# How deep is the trap?

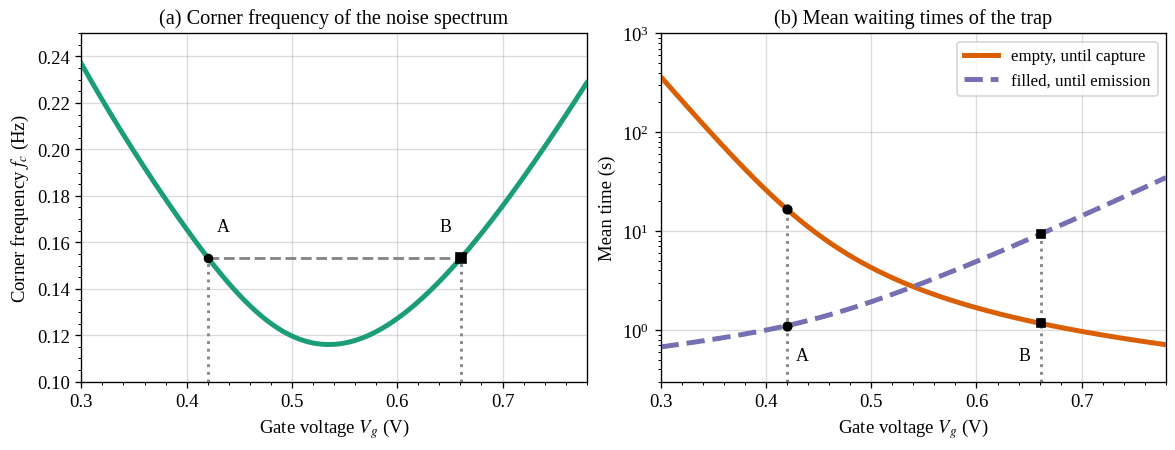

**Problem.** A single acceptor-like trap in the gate oxide of a small MOSFET exchanges electrons with the channel, and the drain current switches between two levels. The data sheet comes from a model with silicon-like parameters: oxide thickness $t_{ox}=2.0$ nm, temperature 300 K, so $V_t=kT/q=25.85$ mV. Estimate the trap's depth $x_t$, measured from the channel interface, using points A and B.

## Solution

**Check the readings.** Call the mean capture time $\tau_c$ (orange) and the mean emission time $\tau_e$ (dashed). Read both at A and at B in panel (b). Each pair must reproduce the horizontal dashed line in panel (a) through

$$f_c=\frac{1}{2\pi}\left(\frac{1}{\tau_c}+\frac{1}{\tau_e}\right).$$

The corner frequency cannot distinguish A from B, because it contains only the sum of the two rates. The depth has to come from the separate times.

**Assign a voltage to each curve.** A rise in gate voltage $\Delta V_g$ divides into a rise of surface potential $\Delta\psi$ and a rise of oxide voltage $\Delta V_g-\Delta\psi$. The trap level, relative to the channel Fermi level, is lowered by all of the first part and by the fraction $x_t/t_{ox}$ of the second.

In this model the capture rate is proportional to the channel electron density, which grows as $e^{\psi/V_t}$. The orange curve therefore measures the surface potential:

$$\Delta\psi=V_t\ln\frac{\tau_c(A)}{\tau_c(B)}.$$

Detailed balance fixes $\tau_e/\tau_c$ by the trap level. Lowering the level by $q\Delta\psi$ raises this ratio by exactly the factor by which $\tau_c$ falls, so the surface potential cancels from $\tau_e$. The dashed curve responds to the oxide voltage alone:

$$V_t\ln\frac{\tau_e(B)}{\tau_e(A)}=\frac{x_t}{t_{ox}}\,(\Delta V_g-\Delta\psi).$$

**Insert the readings.** From A to B the orange curve falls by a factor of about 14 and the dashed curve rises by a factor of about 8.5. The markers are 0.24 V apart. Then

- $\Delta\psi\approx25.85\ln 14\approx68$ mV
- oxide share: $240-68=172$ mV
- emission term: $25.85\ln 8.5\approx55$ mV

$$x_t\approx2.0\ \text{nm}\times\frac{55}{172}\approx0.64\ \text{nm}.$$

The logarithm is forgiving: a 10% error in the emission ratio changes the result by only about 0.03 nm.

## Bracketing the answer

Two shorter estimates enclose this value.

*From below.* Follow the dashed curve from 0.60 V to the right edge of panel (b), where it is almost straight. It rises about sevenfold over 0.18 V. The oxide can take no more than the whole of that voltage, so

$$x_t\gtrsim2.0\times\frac{25.85\ln 7}{180}\approx0.56\ \text{nm}.$$

*From above.* Use only the ratio $\tau_c/\tau_e$ between A and B and credit the entire gate swing to the oxide. The trap level moves by $68+55=123$ meV, which gives $2.0\times123/240\approx1.0$ nm. This is too deep because the 68 meV supplied by the surface potential has been counted as a lever arm inside the oxide.

The curves show where that error is worst. Towards the left edge of panel (b) the orange curve is steep and the dashed one shallow: most of the gate voltage there moves the surface potential. Well to the right of the crossing, the oxide takes most of it.

**Before using this on measured data:** the separation relies on a capture barrier that does not depend on gate voltage, and on the exponential link between electron density and $\psi$ holding even in strong inversion. If the barrier shifts with bias, the ratio $\tau_c/\tau_e$ still gives the trap level, but $\Delta\psi$ must be obtained independently, for instance from a capacitance measurement combined with an electrostatic model.

Timing: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
